Self-trapping barrier for short-range coupling in three dimensions

STATEMENT

An electron of effective mass m moves in a three-dimensional deformable medium of stiffness K. It couples with strength D to the distortion at its own position. Let R be the radius of its wave function, and measure energies from the band edge of the undistorted medium. Under premises P1 to P5 below, the following four results hold.

(a) When the distortion has adjusted to a wave function of given shape, the total energy is

E(R) = A/R² − B/R³, with A = qħ²/(2m) and B = D²/(2K). (1)

The first term is the cost of confinement and the second is the net gain from lattice relaxation. The pure number q depends on the shape of the wave function and not on its size.

(b) At fixed shape, E(R) has a single stationary point on R > 0. It is a maximum, with position and height

R* = 3B/(2A), W = 4A³/(27B²). (2)

(c) Let R₀ be the radius of a state confined to one cell, and define the coupling ratio

λ = B/(AR₀). (3)

If λ > 2/3, then R* > R₀, and a delocalised electron that shrinks at fixed shape to a cell-sized polaron must cross the barrier W. The polaron is metastable for 2/3 < λ < 1 and lies below the band edge for λ > 1. If λ ≤ 2/3, the energy has no minimum at any finite radius for that shape.

(d) A change of shape on the way does not remove the barrier. If λ > 2/3 for an exponential wave function, the lowest barrier W_min over all routes has the form (2), with q replaced by its greatest lower bound over all shapes, and it obeys

(π⁴/8) ε ≤ W_min ≤ (2/27)(8π)² ε, with ε = ħ⁶K²/(m³D⁴). (4)

PREMISES AND CONVENTIONS

P1. One electron occupies a single isotropic, parabolic band of mass m > 0 in an unbounded homogeneous medium without any defect potential. Its envelope function ψ(r) has a square-integrable gradient and is normalised, ∫|ψ|² d³r = 1. Integrals without limits extend over all space.

P2. The lattice is classical and static. Its distortion is a dimensionless real scalar field Δ(r), whose values at different points can be chosen independently. The distortion stores the harmonic energy KΔ²/2 per unit volume, where K > 0 has the dimension of a pressure.

P3. The coupling is linear and of short range: the band edge at r is shifted by DΔ(r), where the deformation potential D is a nonzero constant with the dimension of an energy. Long-range coupling to the electric polarisation of the lattice is set to zero.

P4. The radius R of a state is defined by

1/R³ = ∫|ψ|⁴ d³r. (5)

A probability density spread evenly over a volume V gives R³ = V, so R³ measures the volume that the electron occupies. The discreteness of the lattice enters through a cutoff: states with R³ smaller than the cell volume Ω are not admitted, and the continuum expressions are used down to R₀ = Ω^(1/3). A state with R = R₀ and a relaxed distortion is called a cell-sized polaron.

P5. The delocalised electron is the limit in which R → ∞, the distortion vanishes and the energy tends to zero. A route is a continuous family of states (ψ, Δ) that starts in this limit and ends at R = R₀, and along which R varies continuously. The barrier of a route is the least upper bound of the total energy along it. "Must cross" refers to routes in this sense.

By P1 to P3 the total energy of a state is the sum of a kinetic, an interaction and an elastic term:

E[ψ, Δ] = (ħ²/2m) ∫|∇ψ|² d³r + D ∫Δ|ψ|² d³r + (K/2) ∫Δ² d³r. (6)

PROOF

Step 1. Elimination of the distortion

Hold ψ fixed. At each point, the two terms of (6) that contain Δ can be written as a completed square:

DΔ|ψ|² + KΔ²/2 = (K/2)(Δ + D|ψ|²/K)² − D²|ψ|⁴/(2K).

Because K is positive, the first term on the right is not negative. By P2 it can be made to vanish at every point at once, by the choice

Δ(r) = −D|ψ(r)|²/K. (7)

This is the relaxed distortion. It shifts the band edge by DΔ = −D²|ψ|²/K, which is a potential well for either sign of D. Integrating the completed square over space gives, for any distortion,

E[ψ, Δ] ≥ (ħ²/2m) ∫|∇ψ|² d³r − (D²/2K) ∫|ψ|⁴ d³r, (8)

with equality for the distortion (7).

Denote the kinetic term by T and the relaxation energy by U = (D²/2K) ∫|ψ|⁴ d³r. Inserting (7) in the separate terms of (6) shows that the interaction term equals −2U and the elastic term equals +U. Half of the energy that the electron gains in the well is therefore spent on deforming the lattice, and the relaxed total energy is T − U.

Step 2. Separation of size and shape

Given a wave function of radius R, introduce the dimensionless position x = r/R and write

ψ(r) = R^(−3/2) f(r/R).

The function f is the shape of the state. Since d³r = R³ d³x, the normalisation of ψ becomes ∫|f|² d³x = 1. Likewise ∫|ψ|⁴ d³r = R⁻³ ∫|f|⁴ d³x, so the definition (5) becomes ∫|f|⁴ d³x = 1. Neither condition contains R. One shape can thus be combined with any radius, and changing R at fixed f is a uniform dilation of the state.

Each derivative with respect to r brings a factor 1/R, so that

∫|∇ψ|² d³r = q/R², with q = ∫|∇f|² d³x, (9)

where the gradient of f is taken with respect to x. The number q is positive, because a constant function cannot be normalised in an unbounded medium. From (9) and (5),

T = qħ²/(2mR²) = A/R², U = D²/(2KR³) = B/R³.

The relaxed energy T − U is then the expression (1), which proves (a). The inequality (8) takes the form

E[ψ, Δ] ≥ A/R² − B/R³. (10)

A distortion that lags behind the electron or runs ahead of it can therefore not bring the energy below the curve E(R).

Step 3. Position and height of the maximum

At fixed shape, A and B are constants. Differentiation of (1) gives

dE/dR = −2A/R³ + 3B/R⁴ = (3B − 2AR)/R⁴. (11)

The denominator is positive, and the numerator is a decreasing linear function of R with its zero at R* = 3B/(2A). The energy therefore rises with R for R < R* and falls with R for R > R*. The stationary point is unique and is a maximum. The two contributions to the energy at this point are

T* = A (2A/3B)² = 4A³/(9B²),

U* = B (2A/3B)³ = 8A³/(27B²).

Their difference is

W = T* − U* = (12 − 8)A³/(27B²) = 4A³/(27B²),

which proves (b).

The sign of (11) gives the direction in which the energy falls. A state wider than R* lowers its energy by spreading, and E tends to zero from above as R → ∞. A state narrower than R* lowers its energy by shrinking further. The energy passes through zero at R = B/A = 2R*/3 and is negative at smaller radii.

The results above read T* = 3W and U* = 2W. With y = R*/R, the kinetic term at any radius is 3Wy² and the relaxation energy is 2Wy³. Hence

E = W(3y² − 2y³), W − E = W(1 − y)²(1 + 2y). (12)

The second form is not negative for y > 0 and vanishes at y = 1, which confirms that W is the highest value on the whole curve. The curvature at the top is

d²E/dR² = (6T* − 12U*)/R*² = −6W/R*².

The height W does not depend on the convention (5) for the radius. If the size is measured by R′ = kR, with a constant k > 0, the same energy is A′/R′² − B′/R′³ with A′ = k²A and B′ = k³B. The position of the maximum is multiplied by k, while A′³/B′² = A³/B².

Inserting A and B from (1) into (2) expresses the result through the constants of the medium:

R* = 3mD²/(2qħ²K), W = (2q³/27) ħ⁶K²/(m³D⁴) = (2q³/27) ε. (13)

A heavier band, a stronger coupling or a softer lattice thus lowers the barrier and moves it to a larger radius. The cell volume appears in neither expression.

Step 4. Energy balance at the top

By Step 1, the three terms of (6) at R* are the kinetic energy T* = 3W, the interaction energy −2U* and the elastic energy U* = 2W. The first two together are the expectation value of the one-electron Hamiltonian

h = −(ħ²/2m)∇² + DΔ(r),

so that ⟨h⟩ = T* − 2U* = −W. By the variational principle, the lowest energy of h in this distortion lies at or below −W. The well at the top of the barrier is therefore already deep enough to hold the electron below the band edge. The total energy is nevertheless positive, because the elastic cost 2W exceeds the electronic gain W of the state considered.

Step 5. The cell-sized polaron

The expression (1) decreases without limit as R → 0, so the collapse ends at the cutoff R₀ of P4. Define the confinement energy and the relaxation energy of a cell-sized state,

T₀ = A/R₀², U₀ = B/R₀³ = D²/(2KΩ).

Their ratio U₀/T₀ is the coupling ratio λ of (3). Substituting A = T₀R₀² and B = λT₀R₀³ in (1) and (2) gives

E(R₀) = T₀(1 − λ), R* = (3λ/2)R₀, W = (4/27)T₀/λ². (14)

Three cases follow.

For λ ≤ 2/3 the maximum lies at or below the cutoff. By (11), the energy falls with increasing R over the whole admitted range. A cell-sized state can spread without meeting a barrier, and no minimum exists at a finite radius.

For 2/3 < λ < 1 the maximum lies inside the admitted range. The energy rises as R grows from R₀, so the end point R₀ is a local minimum with respect to the radius. Its energy is positive, and the polaron is metastable with respect to the delocalised electron.

For λ > 1 the end point is again a local minimum, and its energy is negative. The polaron is bound by T₀(λ − 1) = U₀ − T₀. At the dividing value λ = 1 it has the same energy as the delocalised electron, and the two are separated by a barrier (4/27)T₀.

Now let λ > 2/3, and take any route of fixed shape. Its radius runs continuously from arbitrarily large values to R₀ < R*. By the intermediate value theorem it passes through R*, and there (10) gives E[ψ, Δ] ≥ W. The route on which the distortion is relaxed at every stage follows the curve E(R) and has the barrier W itself. This proves (c).

For λ > 2/3, the barrier for the reverse process, from the polaron to the delocalised state, is measured from E(R₀). By (14) it is

W_r = W − E(R₀) = T₀(27λ³ − 27λ² + 4)/(27λ²) = T₀(3λ − 2)²(3λ + 1)/(27λ²). (15)

It tends to zero as λ approaches 2/3, where the local minimum disappears, and it equals W at λ = 1.

The thresholds can also be stated for the deformation potential. From (1) and (3), λ = mD²/(qħ²KR₀), so that

λ = (D/D_c)², with D_c = (qħ²KR₀/m)^(1/2). (16)

A barrier exists for |D| > (2/3)^(1/2) D_c, and the polaron lies below the band edge for |D| > D_c.

Step 6. The shape number for two wave functions

By (9), q = R² ∫|∇ψ|² d³r, with R taken from (5). In this step r also denotes the distance from the centre of the state.

Take first the normalised exponential function ψ = (πb³)^(−1/2) exp(−r/b), with decay length b. Its gradient has the magnitude ψ/b, so ∫|∇ψ|² d³r = 1/b². The integral of r² exp(−4r/b) from 0 to ∞ is 2(b/4)³, and therefore

∫ψ⁴ d³r = [4π/(π²b⁶)] × 2(b/4)³ = 1/(8πb³).

Thus R = (8π)^(1/3) b. With (13),

q_exp = (8π)^(2/3) = 8.58, W_exp = (2/27)(8π)² ε = 46.8 ε. (17)

Take next the normalised Gaussian ψ = (πb²)^(−3/4) exp(−r²/(2b²)). Its gradient has the magnitude rψ/b², and the mean of r² in this state is 3b²/2, so ∫|∇ψ|² d³r = 3/(2b²). The Gaussian integral of the fourth power is

∫ψ⁴ d³r = (πb²)⁻³ (πb²/2)^(3/2) = 1/[(2π)^(3/2) b³].

Thus R = (2π)^(1/2) b, and

q_G = 3π = 9.42, W_G = 2π³ ε = 62.0 ε. (18)

The exponential shape has the smaller q and hence the lower barrier. Since W varies as q³, the barrier of a route depends on the shapes through which it passes, and a statement about all routes needs a lower bound on q.

Step 7. Routes on which the shape changes

The Sobolev inequality in three dimensions states that a function which vanishes at infinity and has a square-integrable gradient satisfies

∫|∇ψ|² d³r ≥ S (∫|ψ|⁶ d³r)^(1/3), with S = 3(π/2)^(4/3) = 5.48. (19)

The wave functions of P1 meet these conditions. To connect the sixth power with the radius, write |ψ|⁴ as the product of |ψ| and |ψ|³ and apply the Cauchy–Schwarz inequality:

1/R³ = ∫|ψ|⁴ d³r ≤ (∫|ψ|² d³r)^(1/2) (∫|ψ|⁶ d³r)^(1/2) = (∫|ψ|⁶ d³r)^(1/2).

Raising both sides to the power 2/3 gives (∫|ψ|⁶ d³r)^(1/3) ≥ 1/R². Together with (19) and (9), this yields q ≥ S for every shape. The greatest lower bound q_min of q over all shapes is therefore positive, and by (17) it satisfies

S ≤ q_min ≤ q_exp. (20)

Put A_min = q_min ħ²/(2m). The coefficient B is the same for all shapes, so (10) gives for every state

E[ψ, Δ] ≥ A_min/R² − B/R³. (21)

The right side is positive for R > B/A_min. Every state of finite radius beyond this value thus lies above the band edge, whatever its shape and distortion. In this sense the delocalised electron is locally stable at any strength of the coupling.

Suppose that λ > 2/3 for the exponential shape. Since A_min does not exceed the A of that shape, the radius 3B/(2A_min) is at least as large as the R* of that shape, and so exceeds R₀. Every route passes through this radius. By (21) and Step 3, its energy there is at least (4/27)A_min³/B².

Conversely, there are shapes with q arbitrarily close to q_min, and their relaxed routes of fixed shape have barriers arbitrarily close to that value. The greatest lower bound of the barriers of all routes is therefore

W_min = (4/27)A_min³/B² = (2q_min³/27) ε. (22)

Because S³ = 3³(π/2)⁴, the lower limit in (20) gives W_min ≥ (π⁴/8) ε = 12.2 ε. The upper limit gives W_min ≤ W_exp. These are the bounds (4), which proves (d).

Step 8. The role of the dimension

In d dimensions, define the radius by ∫|ψ|⁴ dᵈr = R^(−d) and write ψ = R^(−d/2) f(r/R). Steps 1 and 2 then go through unchanged and give E(R) = A/R² − B/Rᵈ, where A and B are the positive constants for that dimension.

For d = 1 the derivative is (BR − 2A)/R³. As R decreases from infinity, the energy falls steadily from zero to a minimum −(1/4)B²/A at R = 2A/B, so localisation begins without a barrier. For d = 2 the energy is (A − B)/R², which is monotonic, or constant if A = B, and has no maximum between large and small radii. For d = 3 the relaxation energy decays faster with R than the confinement energy. Confinement then dominates at large radii and relaxation at small radii, and this order of the two terms produces the maximum (2).

NUMERICAL ILLUSTRATION

Consider an electron in a model of anatase TiO₂ with the long-range coupling set to zero, as in P3. The compiled room-temperature lattice constants are a = 3.7845 Å and c = 9.5143 Å (Horn 1972), for space group 141. This group is body-centred tetragonal, so the primitive cell has the volume a²c/2. Taking the primitive cell as the cell of P4 gives

Ω = 68.1 Å³, R₀ = 4.08 Å.

The remaining inputs are assumed parameters of the model: an isotropic mass m = 4 mₑ, where mₑ is the free-electron mass, a deformation potential D = 10 eV and a stiffness K = 200 GPa. The energies and the barrier radius below rest on these assumptions and belong to the model, not to the material.

For the exponential shape, (1) and (17) give

A = 8.17 eV Å², B = 40.1 eV Å³.

A cell-sized state costs T₀ = 490 meV in confinement and gains U₀ = 588 meV by relaxation. The coupling ratio is λ = 1.20. It exceeds 1, so the polaron lies below the band edge, by 98.0 meV. By (16), with the other inputs unchanged, a barrier exists for |D| above 7.45 eV and the polaron is bound for |D| above D_c = 9.13 eV.

From (2), the top of the barrier has the radius and height

R* = 7.35 Å, W = 50.4 meV.

At this radius the electron occupies a volume R*³ equal to 5.83 primitive cells, and its decay length is b = 2.51 Å. The energy there is made up of the kinetic term 151.2 meV, the interaction term −201.6 meV and the elastic term 100.8 meV. Along the relaxed route, from wide states to the polaron, the energy takes these values:

R = 10R₀ = 40.8 Å: E = 4.3 meV
R = 5R₀ = 20.4 Å: E = 14.9 meV
R = 3R₀ = 12.3 Å: E = 32.7 meV
R = R* = 7.4 Å: E = 50.4 meV
R = R₀ = 4.1 Å: E = −98.0 meV

The energy changes sign at R = B/A = 4.90 Å. By (15), the return from the polaron to the delocalised state at the same shape requires W_r = 148 meV.

The maximum of E(R) sits at the cutoff for λ = 2/3 and moves outward and down as the coupling grows, as the figure shows for the exponential shape, with m, K and R₀ held at the values above and λ changed through D. The left end of each curve is the cell-sized polaron, which is metastable for λ = 5/6 and reaches the band edge at λ = 1. For the model value λ = 1.20 it lies below the band edge, yet a wide state must still climb W = 50.4 meV to reach it at this shape.

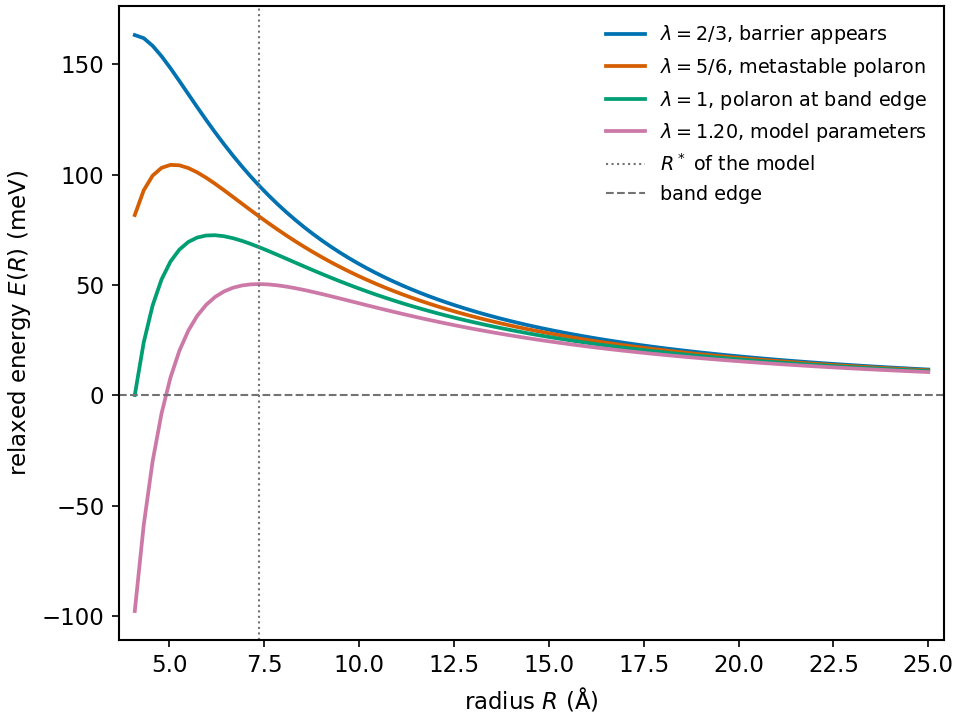

The energy scale of (4) is ε = 1.08 meV. The Gaussian shape gives, by (18), the higher barrier 66.8 meV. When all changes of shape are allowed, (4) places the lowest barrier between the delocalised electron and the cell-sized polaron of this model between 13.1 meV and 50.4 meV.